An atom absorbs a photon near a discrete state $\varphi$ that decays into a continuum. In this model of an isolated resonance with constant couplings, $D_a$ is the direct amplitude into the continuum that $\varphi$ couples to. The detuning is $\varepsilon=2(E-E_r)/\Gamma$, with $E$ the photon energy, $E_r$ the resonance energy and $\Gamma$ the width. At $q=0$, direct and virtual excitation of $\varphi$ cancel, so $\varphi$ is reached only through continuum states of energy $E$. The first term of the sum is $D_a$; each later term contains one more visit to $\varphi$ and back.

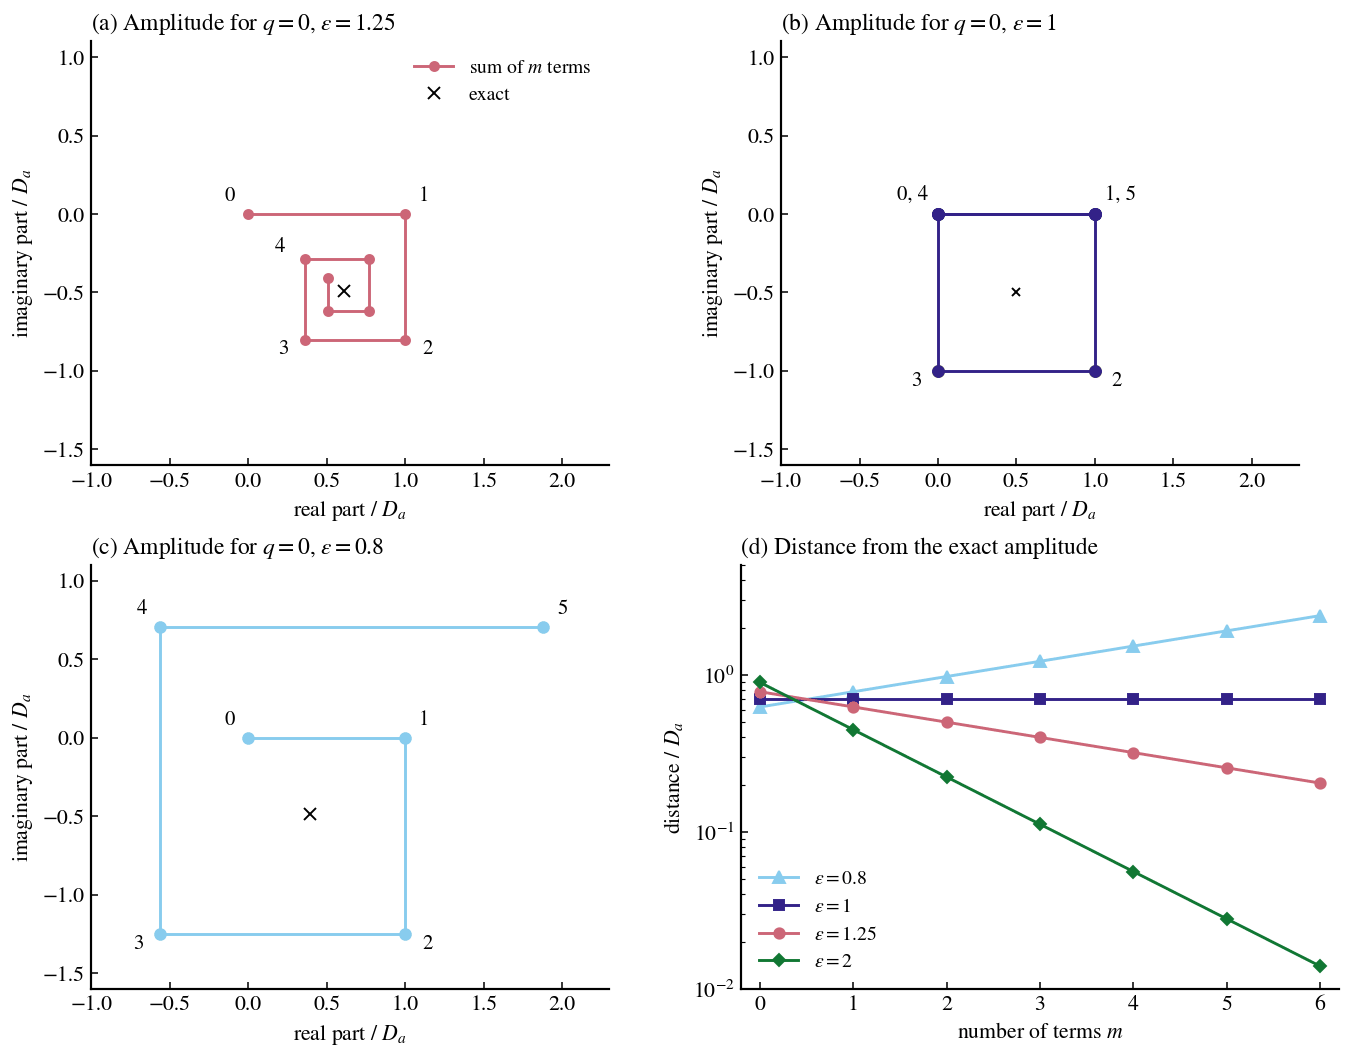

**Exercise.** Use the paths in (a) and (c) to find how each term follows from the one before. Then take $\varepsilon=0.5$, which is not drawn. Find the exact amplitude, the absorption into this continuum relative to its value without $\varphi$, and the distance between the six-term sum and the exact amplitude.

**Solution.** In (c), divide the length of step 1→2 by that of 0→1, then 2→3 by 1→2. Both quotients are about 1.25, or $1/0.8$. In (a) the same quotients are about 0.8, or $1/1.25$. Every step also turns clockwise by 90°, so one more visit multiplies a term by

$$r=-\frac{i}{\varepsilon}.$$

After the first step, the rest of the path is the whole path turned and rescaled by $r$. The exact amplitude $A$ therefore obeys $A=D_a+rA$, which gives

$$A=\frac{D_a}{1+i/\varepsilon}.$$

This equation does not require the sum to converge. Panel (c) tests that: for $\varepsilon=0.8$ it gives $A/D_a=0.39-0.49i$, to be compared with the cross inside the growing spiral.

For $\varepsilon=0.5$, $r=-2i$ and

$$\frac{A}{D_a}=\frac{1}{1+2i}=0.2-0.4i,\qquad \left|\frac{A}{D_a}\right|^2=0.2.$$

Absorption into this continuum falls to one fifth.

The sum of $m$ terms misses $A$ by $|A||r|^m$, hence the straight lines in (d). Six terms miss by $0.447\times2^6\,D_a\approx29\,D_a$.

The dark blue square marks the border, $|r|=1$: counting visits converges only for detunings beyond $\Gamma/2$.